Problem

Lecturer: A steady F₂ and Ar plasma in a radical source is observed in two emission lines, one of atomic fluorine and one of argon. Actinometry infers the F density from the ratio of the two signals and the known Ar density. The electrons are Maxwellian at Te = 3 eV. Every electron temperature here stands for the Boltzmann constant kB times the temperature in kelvin, so it is an energy and is given in eV like the excitation energies. In the observed volume the argon is an ideal gas with partial pressure p_Ar = 1 Pa and temperature Tg = 400 K. The ratio of the photon count rates of the two lines is Q = S_F/S_Ar = 0.5.

Student: That ratio fixes no density until I know how the two upper levels are excited and how well each line is detected.

Lecturer: For that we take a model system with assumed parameters, and all numerical results are the model's. The assumed excitation energies, counted from the ground states, are E_F = 14.7 eV and E_Ar = 13.5 eV. For species i and electron energy ε, the cross section is zero below E_i and

σ_i(ε) = s_i (1 − E_i/ε) for ε ≥ E_i.

Call this the rising shape. Its assumed scales are s_F = 5.0 × 10⁻²² m² and s_Ar = 1.0 × 10⁻²¹ m². The number of counts per excited atom, D_i, is the branching fraction of the line times the probability that its photon is collected and detected. We assume D_F/D_Ar = 0.8.

Student: There is F₂ in the gas. What if an electron breaks a molecule and leaves one fragment in the emitting level?

Lecturer: The model excludes that by premise. Each upper level is filled by direct electron impact on the ground-state atom, with no dissociative excitation, no cascades and no excitation from metastable levels. Each is emptied by radiation, without collisional quenching, and the light leaves without reabsorption. Both lines come from the same uniform volume V, and the ground-state densities n_F and n_Ar are taken as the densities of the two kinds of atom. There are five questions.

(a) Find the F density.

(b) An analyst adopts the temperature Ta = Te + δT, with δT = +0.3 eV, and has every other input right. Derive the fractional error of the inferred density to first order in δT, and evaluate it.

(c) Find the error without expanding, for δT = ±0.3 eV and ±1 eV, and the range of Ta that keeps it within ±5 %.

(d) Repeat (b) with one or both cross sections replaced by a step, σ_i = s_i for ε ≥ E_i.

(e) The gas flows on to a chamber, where a second plasma obeys the same premises, with the rising shapes, at T₂ = 2 eV. It gives the ratio Q₂ = 0.35 with the same D_F/D_Ar. Find the net loss of F atoms per Ar atom between source and chamber, and the loss reported by an analyst who uses one Ta for both places.

Solution

(a) The density from the line ratio

Student: You gave me no electron density, and it takes electrons to make the light. How can (a) have an answer?

Lecturer: Write the balance of an upper level. Let n_i* be its density, τ_i its radiative lifetime, n_e the electron density and k_i the excitation rate coefficient. In the steady state

n_e n_i k_i = n_i*/τ_i.

The left side counts excitations per volume and time, with units m⁻³ × m⁻³ × m³/s = m⁻³ s⁻¹. Each excitation ends in one decay and gives on average D_i counts, so

S_i = D_i V n_e n_i k_i(Te).   (1)

Divide the fluorine signal by the argon signal. The volume and the electron density cancel, and solving for the F density gives

n_F = n_Ar Q (D_Ar/D_F) k_Ar(Te)/k_F(Te).   (2)

Student: The temperature is still there, in two rate coefficients. I won't take an Arrhenius form for them on trust.

Lecturer: Then derive it. The Maxwell distribution of electron energies at temperature T, normalized to one, is

f(ε) = (2/√π) T^(−3/2) √ε exp(−ε/T).

An electron of mass m_e has the speed √(2ε/m_e), and the rate coefficient is the average of cross section times speed:

k_i(T) = √(8/(π m_e)) T^(−3/2) ∫ σ_i(ε) ε exp(−ε/T) dε,   (3)

with the integral running from E_i to infinity. For the rising shape, σ_i ε = s_i (ε − E_i). Substitute y = ε − E_i and take exp(−E_i/T) outside. What remains is the integral of y exp(−y/T) from zero to infinity, which is T². Hence

k_i(T) = s_i v(T) exp(−E_i/T), with v(T) = √(8T/(π m_e)).   (4)

This is an Arrhenius form, and the factor v(T) is the same for both species.

Student: With T in eV and the mass in kilograms, that square root doesn't come out in metres per second.

Lecturer: Inside v we convert to joules. With Te = 4.81 × 10⁻¹⁹ J and m_e = 9.11 × 10⁻³¹ kg, v = 1.16 × 10⁶ m/s. The exponents are ratios of two energies and need no conversion: E_F/Te = 4.9 and E_Ar/Te = 4.5. An area times a speed then gives

k_F = 4.32 × 10⁻¹⁸ m³/s and k_Ar = 1.29 × 10⁻¹⁷ m³/s.

In their quotient v cancels. With ΔE = E_F − E_Ar = 1.2 eV, equation (2) becomes

n_F = n_Ar Q (D_Ar/D_F)(s_Ar/s_F) exp(ΔE/Te).   (5)

The ideal gas law gives n_Ar = p_Ar/(kB Tg) = 1.81 × 10²⁰ m⁻³, since a pascal divided by a joule is one per cubic metre. The other factors are pure numbers, so

n_F = 1.81 × 10²⁰ m⁻³ × 0.5 × 1.25 × 2.0 × 1.49 = 3.38 × 10²⁰ m⁻³.

(b) The first-order error

Student: Here I object. By (4), going from Te to Ta = 3.3 eV multiplies k_F by 1.64. How can a density obtained by dividing by k_F survive that?

Lecturer: The same step multiplies k_Ar by 1.58, and (2) contains the quotient of the two. The analyst has the right Q, n_Ar and D_F/D_Ar, but evaluates the rate coefficients at Ta. Call the result n_est. Dividing it by the true density leaves

n_est/n_F = [k_Ar(Ta)/k_F(Ta)] / [k_Ar(Te)/k_F(Te)].   (6)

Define the fractional error as r = n_est/n_F − 1, so that a positive r is an overestimate. The right side of (6) equals one at Ta = Te, so its derivative there equals the derivative of its logarithm. The term of first order in δT is therefore

r₁ = (d ln k_Ar/dT − d ln k_F/dT) δT,   (7)

with the derivatives taken at Te.

Student: Does the next step need the square root of T in the prefactor?

Lecturer: It needs a temperature dependence of the prefactor that both lines share. Take k_i = A_i g(T) exp(−E_i/T), with constants A_i and any positive, differentiable function g. Equation (4) is the case g = v. Then

d ln k_i/dT = (1/g) dg/dT + E_i/T².

The first term is common to both species and drops out of (7), which leaves

r₁ = −(E_F − E_Ar) δT/Te².   (8)

Its magnitude is |E_F − E_Ar| |δT|/Te². The units are eV × eV/eV², so it is a pure number. With our data

r₁ = −(1.2 eV × 0.3 eV)/(3 eV)² = −4 %.

Student: I distrust the minus sign. Fluorine has the higher threshold, so heating the electrons favours the fluorine line. Shouldn't a higher temperature give more fluorine?

Lecturer: Heating the electrons at fixed densities would raise Q. Here the plasma has not changed and Q is a fixed reading; the change is in the analyst's calculation. With Ta too high, the analyst credits each F atom with more light, relative to an Ar atom, than it gives. Fewer F atoms are then needed to explain the same reading. For ΔE > 0, a temperature that is too high yields a density that is too low.

Student: Then how much of the cancellation do we owe to the argon? Suppose I knew D_F, V and n_e and used the fluorine line alone.

Lecturer: Introduce the pure numbers a = ΔE/Te and u = δT/Te, so that (8) reads r₁ = −a u. Here a = 0.40 and u = 0.10. With the fluorine line alone, (1) makes the inferred density proportional to 1/k_F(Ta). By (4), T d ln k_F/dT = E_F/T + 1/2, so the first-order error would be −(E_F/Te + 1/2) u. That coefficient is 5.4, which is 13.5 times a. The argon replaces the whole threshold by the difference of two thresholds, and it removes the prefactor's contribution of 1/2.

(c) The error for a finite δT

Student: Equation (8) is a tangent, and you haven't said how small δT has to be. Why should I use it at 1 eV?

Lecturer: We can compare it with the unexpanded result. Put the Arrhenius forms into (6). The constants A_i and both values of g cancel, and since 1/Ta − 1/Te = −u/[Te (1 + u)],

r = exp[ΔE (1/Ta − 1/Te)] − 1 = exp[−a u/(1 + u)] − 1.   (9)

This holds for any positive Ta, that is, for u > −1. Equations (8) and (9) give:

δT = −1 eV: r₁ = +13.3 %, r = +22.1 %
δT = −0.3 eV: r₁ = +4 %, r = +4.54 %
δT = +0.3 eV: r₁ = −4 %, r = −3.57 %
δT = +1 eV: r₁ = −13.3 %, r = −9.52 %

The analyst of part (b) thus reports n_est = 3.26 × 10²⁰ m⁻³ in place of 3.38 × 10²⁰ m⁻³.

To see what small means, expand the exponent as −a u + a u² − … and then expand the exponential:

r = −a u + a (1 + a/2) u² + terms of third order in u.

For positive a, the second term has (1 + a/2)|u| times the magnitude of the first, so small means that this number is much less than one. It is 0.12 for |δT| = 0.3 eV and 0.40 for |δT| = 1 eV. For δT = +0.3 eV the two terms together give −3.52 %, against −3.57 % from (9).

Student: In all four rows r lies above r₁ when I keep the signs. Is that an accident of these numbers?

Lecturer: It follows from ΔE > 0. For real x, exp(x) − 1 ≥ x, so (9) gives

r ≥ −a u/(1 + u) = −a u + a u²/(1 + u).

The last term is positive for u > −1 and u ≠ 0, hence r > r₁. The linear formula therefore understates the overestimate caused by a low Ta, and it overstates the size of the underestimate caused by a high Ta. The two extremes differ as well. As Ta tends to zero, r grows without bound. As Ta tends to infinity, r falls to exp(−a) − 1 = −33.0 %.

Student: Then a symmetric tolerance on the density won't give a symmetric tolerance on the temperature.

Lecturer: Solve (9) for the adopted temperature to find the two ends:

Ta = Te/[1 + (Te/ΔE) ln(1 + r)].   (10)

Since r decreases steadily as Ta increases, r = +5 % fixes the lower end and r = −5 % the upper end:

2.67 eV ≤ Ta ≤ 3.44 eV.

The analyst may be low by 0.326 eV or high by 0.441 eV. Equation (8) would give the symmetric allowance |δT| ≤ |r| Te²/|ΔE| = 0.375 eV, which lies between those two.

Compare the unexpanded error r of (9) with its tangent r₁ of (8), plotted against δT at Te = 3 eV and ΔE = 1.2 eV, with horizontal lines at the tolerance of ±5 %. The curve touches the tangent at δT = 0 and lies above it everywhere else. It is steeper on the cold side, so it leaves the tolerance band already at δT = −0.326 eV there, but only at +0.441 eV on the hot side.

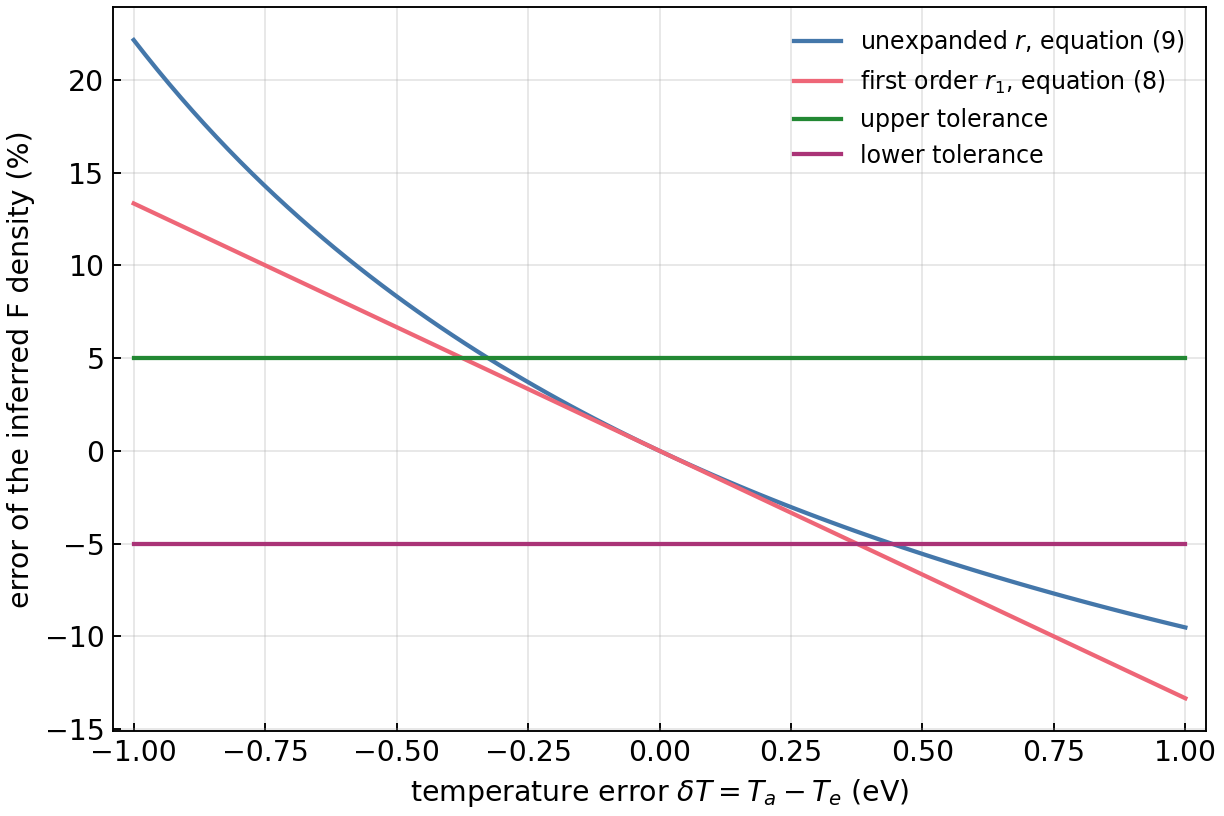

(d) The premise of a common prefactor

Student: You chose the cross sections so that the prefactors cancel. If I keep both thresholds and change the shapes, does (8) still stand?

Lecturer: Go back to (3), which holds for either shape. Differentiating exp(−ε/T) with respect to T brings down ε/T², and the factor T^(−3/2) contributes −3/(2T) to the logarithmic derivative. Thus

d ln k_i/dT = ⟨ε⟩_i/T² − 3/(2T),

where

⟨ε⟩_i = ∫ σ_i ε² exp(−ε/T) dε / ∫ σ_i ε exp(−ε/T) dε.

This is the mean energy of the incoming electron, averaged over the collisions that excite species i. In (7) the terms 3/(2T) cancel, so

r₁ = −W δT/Te², with W = ⟨ε⟩_F − ⟨ε⟩_Ar at T = Te.   (11)

We suppose that the analyst knows the shapes, so the temperature remains the one wrong input.

Student: Then (11) has to give back (8) for the rising shapes.

Lecturer: For the rising shape the substitution y = ε − E_i turns the numerator into s_i (E_i T² + 2T³) exp(−E_i/T), and the denominator is s_i T² exp(−E_i/T). So

⟨ε⟩_i = E_i + 2T (rising).

The term 2T is common to both species, and W = ΔE, as (8) requires. For the step, the denominator is s_i T (E_i + T) exp(−E_i/T) and the numerator is s_i T (E_i² + 2E_i T + 2T²) exp(−E_i/T). Their quotient is

⟨ε⟩_i = E_i + T + T²/(E_i + T) (step).

At Te = 3 eV and δT = +0.3 eV the four combinations give:

F rising, Ar rising: W = 1.20 eV, r₁ = −4 %
F step, Ar step: W = 1.16 eV, r₁ = −3.88 %
F rising, Ar step: W = 3.65 eV, r₁ = −12.2 %
F step, Ar rising: W = −1.29 eV, r₁ = +4.31 %

Student: In the second row the shapes are alike, and still W differs from ΔE. In the last row even the sign has turned over.

Lecturer: For a step, (3) gives k_i = s_i v(T)(1 + E_i/T) exp(−E_i/T). That prefactor contains the threshold, so two steps with different thresholds do not share one function g. Subtracting their mean energies gives

W = ΔE [1 − Te²/((E_F + Te)(E_Ar + Te))],

and the bracket is 0.969 here. In the last row, replacing the rising shape by the step lowers ⟨ε⟩_F by Te E_F/(E_F + Te) = 2.49 eV. That exceeds ΔE, so the electrons that excite fluorine now have a lower mean energy than those that excite argon, although fluorine has the higher threshold. Hence W is negative and the error changes sign. The thresholds by themselves fix neither the size nor the sign of the error; in (8) they do so together with the common prefactor.

(e) From source to chamber

Student: For transport I want a ratio between two places. If I use the same Ta at both, the factor exp(ΔE/Ta) cancels. Why should I care about the temperature at all?

Lecturer: The adopted temperature cancels, but the two true temperatures are in the readings. Define

Y = (n_F/n_Ar in the chamber)/(n_F/n_Ar in the source),

so that 1 − Y is the net loss of F atoms per Ar atom. An expansion that thins both species by the same factor leaves Y unchanged. Apply (5) at each place with its own temperature:

Y = (Q₂/Q) exp[ΔE (1/T₂ − 1/Te)].   (12)

With one Ta for both places, the analyst obtains Y_est = Q₂/Q = 0.700 and reports a loss of 30 %. The exponent in (12) is

1.2 eV × [1/(2 eV) − 1/(3 eV)] = 0.200,

so the true values are Y = 0.855 and a loss of 14.5 %. The reported loss is more than twice the true one. The colder electrons in the chamber weaken the fluorine line more than the argon line, and the analyst counts that as missing atoms. If T₂ were equal to Te, (12) would give Y = Y_est whatever Ta was adopted.

Student: Suppose I calibrate in the source against an independently known F density. Doesn't that remove the error?

Lecturer: It removes it in the source. The calibration fixes the constant that multiplies n_Ar Q in (5), and that constant contains exp(ΔE/Te). Using it in the chamber amounts to adopting Te where the true temperature is T₂. Equation (9) with those two temperatures gives the error of the chamber density,

r = exp[ΔE (1/Te − 1/T₂)] − 1 = −18.1 %,

which is also the fractional error of Y_est.

Student: Then the result rests on Maxwellian electrons, direct excitation from the ground states, radiative decay without quenching or reabsorption, one uniform volume for both lines, and a common temperature dependence of the prefactors.

Lecturer: Under those premises the error is given by (9), and to first order it is −(E_F − E_Ar) δT/Te². For the model plasma at 3 eV the F density is 3.38 × 10²⁰ m⁻³, and adopting a temperature 0.3 eV too high makes the inferred density too low by 4 % to first order, or by 3.57 % without expansion.